Dear Ines,

In the model used here, the contact is uniform along the interface, and an electron that crosses it keeps its wavevector along the interface. The six problems below turn that conservation law into the tunnelling mass of an ellipsoidal valley, then into the energy $E_{00}$ that sets the tunnelling exponent, and finally into numbers for your (111) facet.

Conventions: $\mathbf n$ is the unit normal pointing from the metal into the semiconductor, and $x=\mathbf n\cdot\mathbf r$ is the depth, with $x=0$ at the interface. Wavevectors $\mathbf k$ are measured from the valley minimum. The mass tensor $\mathsf M$ is symmetric, positive definite and independent of position, and $\mathsf W=\mathsf M^{-1}$. The charge $q$ is the positive elementary charge, and the units are SI.

\textbf{Problem 1. Separate the energy at fixed transverse wavevector.}
Write $\mathbf k=\mathbf k_t+k_n\mathbf n$ with $\mathbf k_t\cdot\mathbf n=0$. Split the valley energy into a part that depends on $k_n$ and a part that depends on $\mathbf k_t$ alone.

\textit{Solution.} The energy above the valley minimum is
\begin{equation}
\mathcal E(\mathbf k)=\frac{\hbar^2}{2}\,\mathbf k\cdot\mathsf W\mathbf k
=\frac{\hbar^2}{2}\left[w k_n^2+2k_n\,\mathbf n\cdot\mathsf W\mathbf k_t+\mathbf k_t\cdot\mathsf W\mathbf k_t\right],
\qquad w=\mathbf n\cdot\mathsf W\mathbf n .
\end{equation}
The middle term couples the two directions. Completing the square in $k_n$ removes it:
\begin{equation}
\mathcal E=\frac{\hbar^2 w}{2}(k_n+b)^2+E_t,\qquad
b=\frac{\mathbf n\cdot\mathsf W\mathbf k_t}{w},
\label{eq:split}
\end{equation}
\begin{equation}
E_t=\frac{\hbar^2}{2}\left[\mathbf k_t\cdot\mathsf W\mathbf k_t-\frac{(\mathbf n\cdot\mathsf W\mathbf k_t)^2}{w}\right].
\label{eq:et}
\end{equation}
Setting $k_n=-b$ shows that $E_t$ is the lowest valley energy available at the given $\mathbf k_t$. Since $\mathsf W$ is positive definite, $E_t>0$ for every $\mathbf k_t\neq0$, and $E_t=0$ at $\mathbf k_t=0$. The coefficient of the square defines the mass for motion through the barrier:
\begin{equation}
\frac{1}{m_{\mathbf n}}=w=\mathbf n\cdot\mathsf M^{-1}\mathbf n .
\label{eq:mass}
\end{equation}

\textbf{Problem 2. Carry the mass into the barrier.}
Let the conduction-band edge be $V(x)$, a function of depth alone. Show that the envelope function obeys a one-dimensional wave equation with mass $m_{\mathbf n}$, and find its decay rate.

\textit{Solution.} The effective-mass equation is
\begin{equation}
\left[-\frac{\hbar^2}{2}\nabla\cdot\mathsf W\nabla+V(x)\right]\psi=E\psi .
\end{equation}
Nothing in it depends on position along the interface, so $\mathbf k_t$ is conserved. Insert
\begin{equation}
\psi(\mathbf r)=e^{i\mathbf k_t\cdot\mathbf r}\,e^{-ibx}\,\chi(x).
\end{equation}
In Eq.~(\ref{eq:split}) the component $k_n$ stands for $-i\,d/dx$ acting on $e^{-ibx}\chi$. The phase factor shifts it by $-b$, so $k_n+b$ acts on $\chi$ as $-i\,d/dx$. The result is
\begin{equation}
-\frac{\hbar^2}{2m_{\mathbf n}}\chi''+V(x)\chi=(E-E_t)\chi .
\label{eq:wave}
\end{equation}
Where $V>E-E_t$, the semiclassical (WKB) amplitude decays at the rate
\begin{equation}
\kappa(x)=\frac{1}{\hbar}\sqrt{2m_{\mathbf n}\,[V(x)+E_t-E]} .
\end{equation}
The factor $e^{-ibx}$ has modulus one and leaves the decay unchanged. The exponential factor of the transmission is $e^{-S}$, with $S=2\int\kappa\,dx$ taken over the forbidden region. At fixed $E$, a larger $E_t$ raises $\kappa$ at each forbidden point and does not shrink the forbidden region. The exponent is therefore smallest at $\mathbf k_t=0$.

\textbf{Problem 3. Choose between two candidate masses.}
One could also project the mass tensor itself and use $\mathbf n\cdot\mathsf M\mathbf n$. Find the motion to which that mass belongs, and compare it with $m_{\mathbf n}$.

\textit{Solution.} The group velocity is $\mathbf v=\hbar\mathsf W\mathbf k$. Its normal component is $v_n=\hbar w(k_n+b)$, so Eq.~(\ref{eq:split}) becomes
\begin{equation}
\mathcal E=\tfrac12 m_{\mathbf n}v_n^2+E_t .
\end{equation}
Now demand that the velocity, rather than the wavevector, points along the normal. Then $\mathbf v=v_n\mathbf n$ and $\hbar\mathbf k=v_n\mathsf M\mathbf n$, which gives
\begin{equation}
\mathcal E=\tfrac12 v_n^2\,\mathbf n\cdot\mathsf M\mathbf n .
\end{equation}
Equating the two energies for this state, with $v_n\neq0$, yields
\begin{equation}
\mathbf n\cdot\mathsf M\mathbf n=m_{\mathbf n}+\frac{2E_t}{v_n^2}\;\geq\; m_{\mathbf n}.
\end{equation}
Equality requires $\mathbf k_t=0$, which means that $\mathbf n$ is a principal axis of the valley. On any other facet the projected mass tensor describes a state with transverse energy. The interface conserves $\mathbf k_t$, not the transverse velocity, so the mass in the exponent is $m_{\mathbf n}$.

\textbf{Problem 4. Evaluate the exponent of a depletion barrier.}
The semiconductor holds a uniform density $N$ of ionised donors, smeared into a continuous charge, and has the isotropic permittivity $\varepsilon$. It is fully depleted to the depth $d$, and image forces are left out. The total band bending, as an energy, is $U$. Find $S$ for an electron whose energy for normal motion is $\eta=E-E_t$, with $0\leq\eta<U$ and energies counted from the band edge in the bulk.

\textit{Solution.} Poisson's equation with zero field at $x=d$ gives
\begin{equation}
V(x)=\frac{q^2N}{2\varepsilon}(d-x)^2,\qquad U=\frac{q^2Nd^2}{2\varepsilon}.
\end{equation}
Begin with $\eta=0$, where the root is linear in $x$:
\begin{equation}
S(0)=\frac{2}{\hbar}\int_0^d\sqrt{2m_{\mathbf n}V}\,dx
=\frac{q d^2}{\hbar}\sqrt{\frac{m_{\mathbf n}N}{\varepsilon}} .
\end{equation}
Inserting $d^2=2\varepsilon U/(q^2N)$ gives
\begin{equation}
S(0)=\frac{U}{E_{00}},\qquad
E_{00}=\frac{q\hbar}{2}\sqrt{\frac{N}{m_{\mathbf n}\varepsilon}}
=\frac{q\hbar}{2}\sqrt{\frac{N}{\varepsilon}}\,\sqrt{\mathbf n\cdot\mathsf M^{-1}\mathbf n}.
\label{eq:e00}
\end{equation}
For $\eta>0$ set $s=1-x/d$ and $u=\eta/U$, so that $V=Us^2$. The forbidden region is $\sqrt u<s<1$. The prefactor follows from the case $u=0$, where the integral of $s$ is $1/2$:
\begin{equation}
S(\eta)=\frac{2U}{E_{00}}\int_{\sqrt u}^{1}\sqrt{s^2-u}\,ds
=\frac{U}{E_{00}}\left[\sqrt{1-u}-u\,\mathrm{arcosh}\frac{1}{\sqrt u}\right].
\label{eq:s}
\end{equation}
The bracket contains no mass. At equal $N$, $\varepsilon$, $U$ and $\eta$, the exponents of two valleys therefore stand in the inverse ratio of their $E_{00}$.

\textbf{Problem 5. Turn the facet under a cubic set of valleys.}
Take six equivalent valleys, two on each cube axis. Each is an ellipsoid of revolution about its axis, with longitudinal mass $m_l$ and transverse mass $m_t<m_l$. Find $m_{\mathbf n}$ for each valley, and identify what is special about a (111) facet.

\textit{Solution.} Let $\theta$ be the angle between $\mathbf n$ and the valley axis. In the principal frame, Eq.~(\ref{eq:mass}) reads
\begin{equation}
\frac1{m_{\mathbf n}}=\frac{\cos^2\theta}{m_l}+\frac{\sin^2\theta}{m_t}.
\end{equation}
The squared direction cosines of $\mathbf n$ on the three cube axes add up to one. Summing over the axes gives, for every facet,
\begin{equation}
\sum_{\rm axes}\frac1{m_{\mathbf n}}=\frac1{m_l}+\frac2{m_t}.
\label{eq:sum}
\end{equation}
By Eq.~(\ref{eq:e00}), the sum of $E_{00}^2$ over the valleys is then independent of orientation at fixed $N$ and $\varepsilon$. Turning the facet redistributes $E_{00}^2$ among the valleys.

On (111) each squared cosine is $1/3$, so all six valleys share one mass:
\begin{equation}
m_{111}=\frac{3m_lm_t}{2m_l+m_t}.
\label{eq:m111}
\end{equation}
Since $m_l\neq m_t$, equal masses require equal squared cosines, which single out the \{111\} facets. On every other facet the values of $1/m_{\mathbf n}$ differ while their mean stays the same, so at least one valley lies above the mean and tunnels with a mass below $m_{111}$. At equal $N$, $\varepsilon$, $U$ and $\eta$, the smallest exponent among the valleys is thus larger on \{111\} than on any other facet.

The electron with $\mathbf k_t=0$ does not move straight through. For the valley on [100] its velocity is parallel to $(1/m_l,1/m_t,1/m_t)$. Resolving this vector along and across $\mathbf n$ gives the angle $\alpha$ between velocity and normal:
\begin{equation}
\tan\alpha=\frac{\sqrt2\,(m_l-m_t)}{2m_l+m_t}.
\label{eq:drift}
\end{equation}
The other valleys have the same $\alpha$ by symmetry, with their in-plane velocities turned accordingly.

\textbf{Problem 6. Apply the result to the X valleys of Si at a (111) contact facet.}
Describe the X valleys by the six ellipsoids of Problem 5, with assumed masses $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$, where $m_e$ is the free-electron mass. The donor density is $N=0.1$~nm$^{-3}$, and the assumed band bending is $U=0.6$~eV. The static dielectric constant of Si is 11.7 (compiled value at 300 K, Ioffe Institute). The metal is assumed to offer states at the transverse wavevectors of the valleys. Find the exponent on (111), compare it with (001), and find the donor density that offsets the difference.

\textit{Solution.} Equation~(\ref{eq:m111}) gives $m_{111}=0.270\,m_e$. The depletion depth is $d=2.79$~nm. Equation~(\ref{eq:e00}) then gives $E_{00}=104$~meV and $S(0)=5.74$ for each of the six valleys.

On (001) the two valleys along the normal tunnel with $m_l$, and the four valleys lying in the plane tunnel with $m_t$. At the same $N$ and $U$ the model gives:

\begin{center}
\begin{tabular}{lcccc}
Facet & Valleys & $m_{\mathbf n}/m_e$ & $E_{00}$ (meV) & $S(0)$\\
\hline
(111) & 6 & 0.270 & 104 & 5.74\\
(001), axis in plane & 4 & 0.2 & 121 & 4.94\\
(001), axis along normal & 2 & 0.9 & 57.2 & 10.5
\end{tabular}
\end{center}

The exponential factor $e^{-S(0)}$ of a (111) valley is 0.449 times that of an in-plane valley on (001). This ratio compares exponential factors valley by valley. A contact resistivity also needs the sum over occupied transverse states.

Turning the facet, as in Problem 5, redistributes $E_{00}^2$ among the valleys; the figure shows the resulting $S(0)$ as $\mathbf n$ tilts from [001] through [111] to [110], with $N=0.1$~nm$^{-3}$, $U=0.6$~eV, $m_l=0.9\,m_e$ and $m_t=0.2\,m_e$ held fixed. The two curves cross at (111), 54.7° from [001], where all six valleys share one exponent. On either side one group of valleys has a smaller exponent, so the lower of the two curves peaks at the crossing.

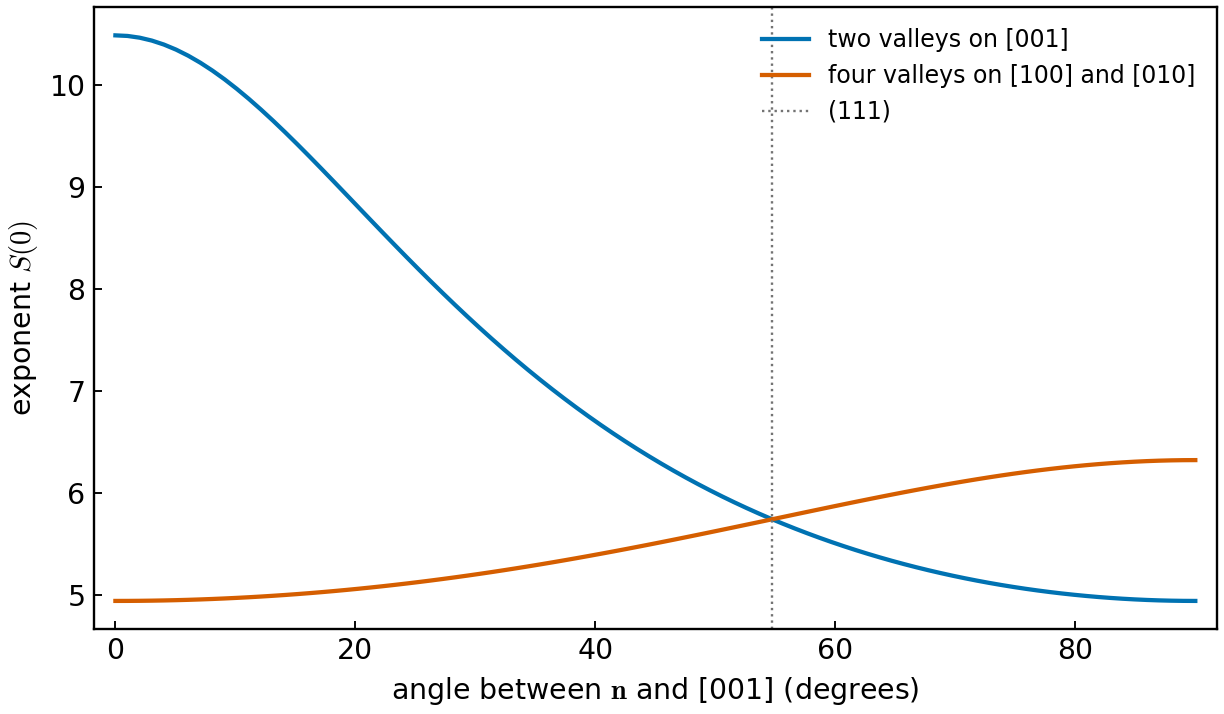

The projected mass tensor of Problem 3 would give $\mathbf n\cdot\mathsf M\mathbf n=(m_l+2m_t)/3=0.433\,m_e$ on (111), and hence $S(0)=7.28$ in place of 5.74. The difference comes from assigning the electron a transverse energy that it does not have at $\mathbf k_t=0$. Its velocity is nevertheless inclined to the normal, by $\alpha=26.3^\circ$ according to Eq.~(\ref{eq:drift}).

Transverse energy raises the exponent. Take an electron at $E=0.1$~eV above the bulk band edge. With $\mathbf k_t=0$, Eq.~(\ref{eq:s}) gives $S=3.76$ on (111). If 0.05~eV of the same total energy is transverse, then $\eta$ falls by that amount and $S=4.58$.

To give the (111) valleys the exponent of the in-plane (001) valleys at the same $U$ and $\eta$, the ratio $N/m_{\mathbf n}$ must be equal on the two facets. The required density on (111) is
\begin{equation}
N_{111}=N\,\frac{m_{111}}{m_t}=N\,\frac{3m_l}{2m_l+m_t},
\end{equation}
which is 0.135~nm$^{-3}$ for the assumed masses. In this model, that density on your (111) facet offsets the heavier tunnelling mass.

Yours,

Tomas